Wall drift and cycle pitch from the cusps of a deep via

A through-silicon via of nominal diameter 5 µm is etched in cycles. Each cycle leaves one scallop in the wall, and neighbouring scallops meet in a cusp. Cusp n is the lower edge of scallop n; the mouth of the via counts as cusp 0. Depth z is measured downward from the mouth. The inward wall displacement u is measured at the cusps, from the edge of the mouth towards the axis. The via is round, so its diameter at a cusp is D = D0 − 2u.

The model has two premises.

1. Each cycle shifts the wall inward by the same amount c relative to the previous cycle.
2. The pitch, which is the height of one scallop, falls with depth as p(z) = p0/(1 + bz), with z taken at mid-height of the scallop.

The task is to find c, p0 and b from a cross-section, together with their errors.

THE READINGS

The following values were made up for this exercise and rounded to the second decimal, as readings from a cross-section image would be.

Cusp 0: depth 0 by definition, diameter 5.01 µm
Cusp 25: depth 13.28 µm, diameter 4.69 µm
Cusp 50: depth 24.11 µm, diameter 4.42 µm
Cusp 75: depth 33.71 µm, diameter 4.09 µm
Cusp 100: depth 42.21 µm, diameter 3.79 µm
Cusp 125: depth 49.96 µm, diameter 3.51 µm

The cusps were counted without error. Each depth reading below the mouth has a standard error σz = 0.05 µm and each diameter reading a standard error σD = 0.02 µm, rounding included. The errors are independent and have zero mean.

Questions:
(a) What are p0 and b?
(b) What is c?
(c) What is the local taper angle at the mouth and at a depth of 50 µm?
(d) How do the reading errors carry through to these answers?

STEP 1: THE WALL PROFILE

Let z_n be the depth of cusp n. Scallop n reaches from z_(n−1) to z_n, and its mid-height is at (z_n + z_(n−1))/2. Premise 2 therefore says

(z_n − z_(n−1)) · [1 + b(z_n + z_(n−1))/2] = p0.

Multiplying out the left side gives

(z_n + b z_n²/2) − (z_(n−1) + b z_(n−1)²/2) = p0.

The quantity z + bz²/2 thus grows by p0 in every cycle. It starts from zero at the mouth, so after n cycles

z_n + b z_n²/2 = n p0.   (1)

By premise 1 the displacement at cusp n is u = cn. Inserting n from (1) gives the profile on which all cusps lie:

u(z) = (c/p0)(z + bz²/2).   (2)

The local taper angle θ is measured from the via axis and is positive where the via narrows downward. Its tangent is the slope of (2):

tan θ = du/dz = c(1 + bz)/p0 = c/p(z).   (3)

The wall is curved although the drift per cycle is constant, because a given depth interval holds more cycles further down.

STEP 2: WHAT THE DIAMETERS CAN AND CANNOT TELL

Equation (2) contains c and p0 through their ratio. Doubling both leaves every diameter at every depth unchanged. A plot of diameter against depth can therefore yield c/p0 and b, but not c and p0 separately. The cusp numbers supply the missing information, and they split the problem into two straight-line fits:

- Depth against cusp number involves p0 and b, by (1).
- Diameter against cusp number involves c and D0, by D = D0 − 2cn.

STEP 3: INITIAL PITCH AND PITCH DECAY

Divide (1) by p0 z_n:

n/z_n = A + B z_n, with A = 1/p0 and B = b/(2p0).   (4)

The left side is the mean number of cycles per unit depth between the mouth and cusp n. Plotted against depth it is a straight line. Its intercept gives p0 = 1/A, and slope and intercept together give b = 2B/A.

With y_i = n_i/z_i, the five readings below the mouth give, in cycles per µm:

y = 1.883, 2.074, 2.225, 2.369, 2.502.

Let z̄ and ȳ be the means over these five points. The unweighted least-squares line has

B = Σ k_i y_i, A = ȳ − B z̄, with k_i = (z_i − z̄)/S and S = Σ(z_i − z̄)².   (5)

The results are

A = 1.663 per µm,
B = 0.01678 per µm²,

and hence

p0 = 0.601 µm,
b = 0.0202 per µm.

STEP 4: WALL DRIFT PER CYCLE

The diameter falls by 2c per cycle. The least-squares line through all six diameters, including the one at the mouth, has the slope

−2c = Σ(n_i − n̄)D_i / S_n, with S_n = Σ(n_i − n̄)².   (6)

Here n̄ is the mean of the six cusp numbers. The fit gives

c = 6.02 nm,
D0 = 5.00 µm.

STEP 5: TAPER ANGLES

In terms of the fitted quantities, (3) reads tan θ = c(A + 2Bz). This gives

θ = 0.573° at the mouth,
θ = 1.15° at 50 µm.

The chord from the mouth to depth z has the slope u/z = c(1 + bz/2)/p0, which by (3) is the local slope at half that depth. For z = 50 µm the chord angle is 0.862°. An angle computed from the top and bottom diameters alone therefore understates the taper at the bottom. The tangent there is larger by the factor (1 + bz)/(1 + bz/2) = 1.34.

STEP 6: DO THE READINGS FIT THE MODEL?

Each point's distance from line (4) can be converted into a depth difference by the factor derived in Step 7. The largest such difference is 0.065 µm, which is less than 2σz. The largest distance of a diameter from its line is 0.018 µm, which is less than σD.

A joint check inserts the depth readings and all fitted parameters into D = D0 − 2u(z), with u from (2). The five diameters below the mouth are reproduced to within 0.016 µm, again less than σD. The readings are compatible with both premises at the stated errors.

The fitted profile bends away from its tangent at the mouth and narrows ever more steeply with depth. Plotted is the diameter D = D0 − 2u(z), with u from (2) and the fitted values D0 = 5.00 µm, c = 6.02 nm, p0 = 0.601 µm and b = 0.0202 per µm, together with the six readings. The tangent is the wall that the same drift per cycle would give if the pitch stayed at p0.

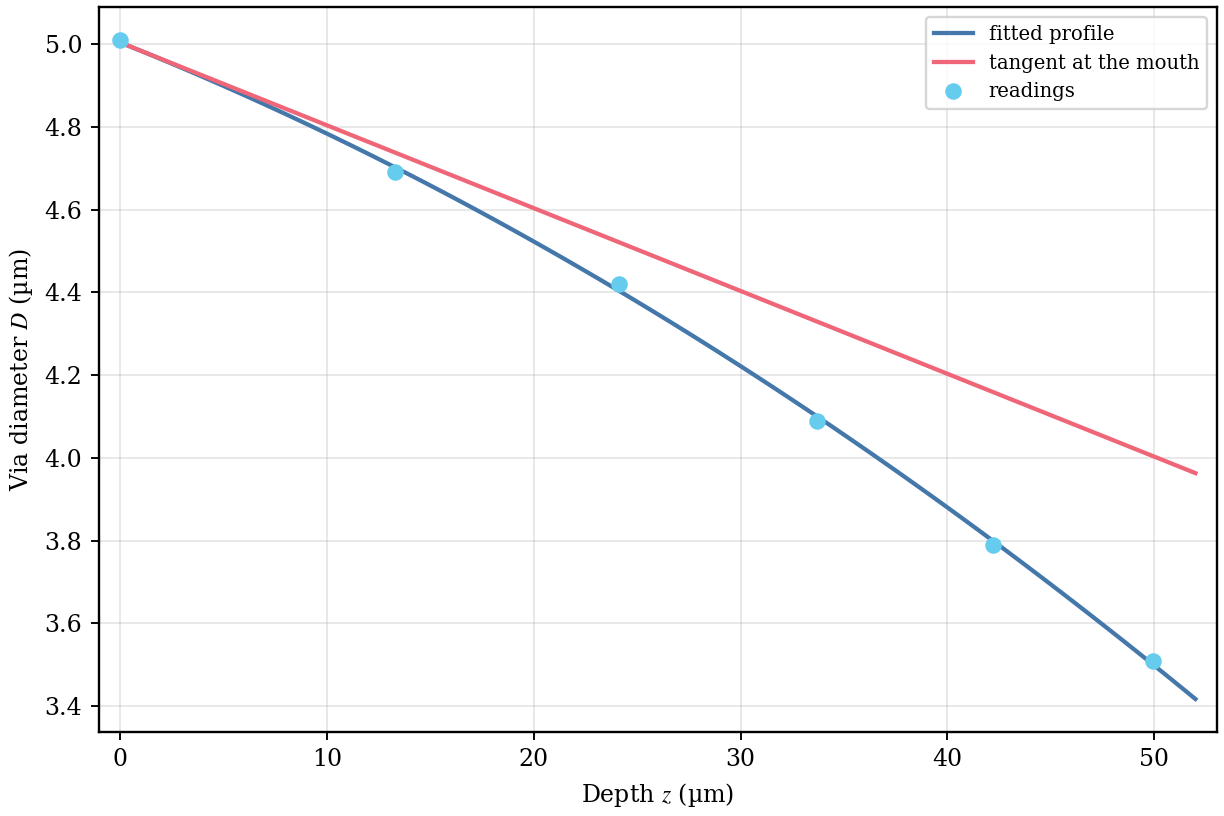

STEP 7: HOW DEPTH ERRORS REACH p0 AND b

A depth error enters (4) twice, because z_i stands on both axes of the plot. Let z_i be the reading and δz_i its error, so that the true depth is z_i − δz_i. The true depth obeys n_i = Az + Bz². To first order in the error,

n_i = A z_i + B z_i² − (A + 2B z_i) δz_i.

Since A + 2Bz = (1 + bz)/p0 = 1/p(z), division by z_i gives

y_i = A + B z_i + ε_i, with ε_i = −δz_i/(z_i p_i) and p_i = p(z_i).   (7)

A reading that is too deep thus lowers its point relative to the line. Read backwards, (7) converts a distance ε_i from the line into the depth difference −ε_i z_i p_i used in Step 6.

The coefficients k_i satisfy Σ k_i = 0 and Σ k_i z_i = 1. Inserting (7) into (5) therefore leaves these errors in the fitted values:

δB = Σ k_i ε_i,
δA = Σ a_i ε_i, with a_i = 1/5 − z̄ k_i.   (8)

From p0 = 1/A follows δp0/p0 = −δA/A. From b = 2B/A follows δb/b = δB/B − δA/A, that is

δb/b = −Σ G_i δz_i, with G_i = (k_i/B − a_i/A)/(z_i p_i).   (9)

The depth errors are independent, so their contributions add in squares:

σ(p0)/p0 = (σz/A) √Σ[a_i/(z_i p_i)]²,
σ(b)/b = σz √Σ G_i².   (10)

Evaluated with the fitted parameters, these give

σ(p0) = 0.0030 µm, or 0.50% of p0,
σ(b) = 3.5 × 10⁻⁴ per µm, or 1.7% of b.

The errors of A and B must not be combined as if they were independent. Both come from the same five depths. Treating them as independent would give 1.3% for b, which is too small. Here the errors of slope and intercept have opposite tendencies, and the ratio 2B/A amplifies them.

WHICH READING MATTERS MOST?

The individual terms |G_i|σz in (10), from the shallowest cusp to the deepest, are

1.5%, 0.47%, 0.0086%, 0.28%, 0.51%.

Cusp 25 alone supplies 81% of the variance of b in this fit. Two factors raise its weight: it lies at the end of the line, and its small depth stands in the denominator of (7).

This shows where extra measuring time pays. If the depth of cusp 25 is the mean of four independent readings, its variance falls to a quarter. The error of b then drops from 1.7% to 1.1%, with the other four depths read once as before.

STEP 8: HOW DIAMETER ERRORS REACH c

Equation (6) is linear in the diameters. An error δD_i changes the slope by (n_i − n̄)δD_i/S_n. Adding the squares of these changes gives σD²/S_n for the variance of the slope. Since c is half the slope in size,

σ(c) = σD/(2√S_n) = 0.096 nm, or 1.6% of c.   (11)

Depth errors do not enter c, because the diameters are assigned to cusp numbers and not to depths.

STEP 9: THE ERROR OF THE TAPER ANGLE

Write tan θ = cg with g = A + 2Bz. By (8) the error of g at a chosen depth z is

δg = Σ(a_i + 2z k_i) ε_i.

With (7) its standard error is

σ(g) = σz √Σ[(a_i + 2z k_i)/(z_i p_i)]².   (12)

At 50 µm this is 0.38% of g. Combining the errors of A and B as if they were independent would give 0.67%. For g the opposite tendencies of slope and intercept partly cancel, whereas for b they reinforce each other.

The errors of c and g come from different readings and are independent. Hence

[σ(tan θ)/tan θ]² = [σ(c)/c]² + [σ(g)/g]², σ(θ) = σ(tan θ)/(1 + tan²θ),   (13)

with σ(θ) in radians. Converted to degrees, the error is 0.0095° at the mouth and 0.019° at 50 µm. At both depths the drift c contributes more than g. Better diameter readings therefore reduce the error of the angle more than equally improved depth readings do.

STEP 10: ERRORS SHARED BY ALL READINGS

Equations (10) to (13) hold for independent errors. Three shared errors behave differently.

Misplaced mouth. Suppose every depth below the mouth is read too large by the same amount h. All δz_i in (9) then equal h, and the terms add with their signs: δb/b = −h Σ G_i. For h = 0.1 µm the fitted b comes out too large by 2.5%, which exceeds its random error. Adding more cusps with the same misplaced zero does not remove this shift.

Misplaced edges. Suppose every diameter is read too large by the same amount. Because Σ(n_i − n̄) = 0, the slope (6) does not change. The shift goes entirely into D0, and c is unaffected.

Wrong magnification. Suppose all lengths, depths and diameters alike, are read too large by a factor λ. Then (5) and (6) return λp0, λc and b/λ. The product bz and the ratio c/p0 keep their values at a given cusp, so the taper angle there is unaffected.

ANSWERS

(a) p0 = 0.601 ± 0.0030 µm and b = 0.0202 ± 3.5 × 10⁻⁴ per µm.
(b) c = 6.02 ± 0.096 nm per cycle.
(c) θ = 0.573 ± 0.0095° at the mouth and 1.15 ± 0.019° at 50 µm.
(d) Depth errors reach p0 and b through (10), diameter errors reach c through (11), and both reach the taper angle through (13).

The ± values are one standard error, to first order in independent reading errors, under the two premises of the model.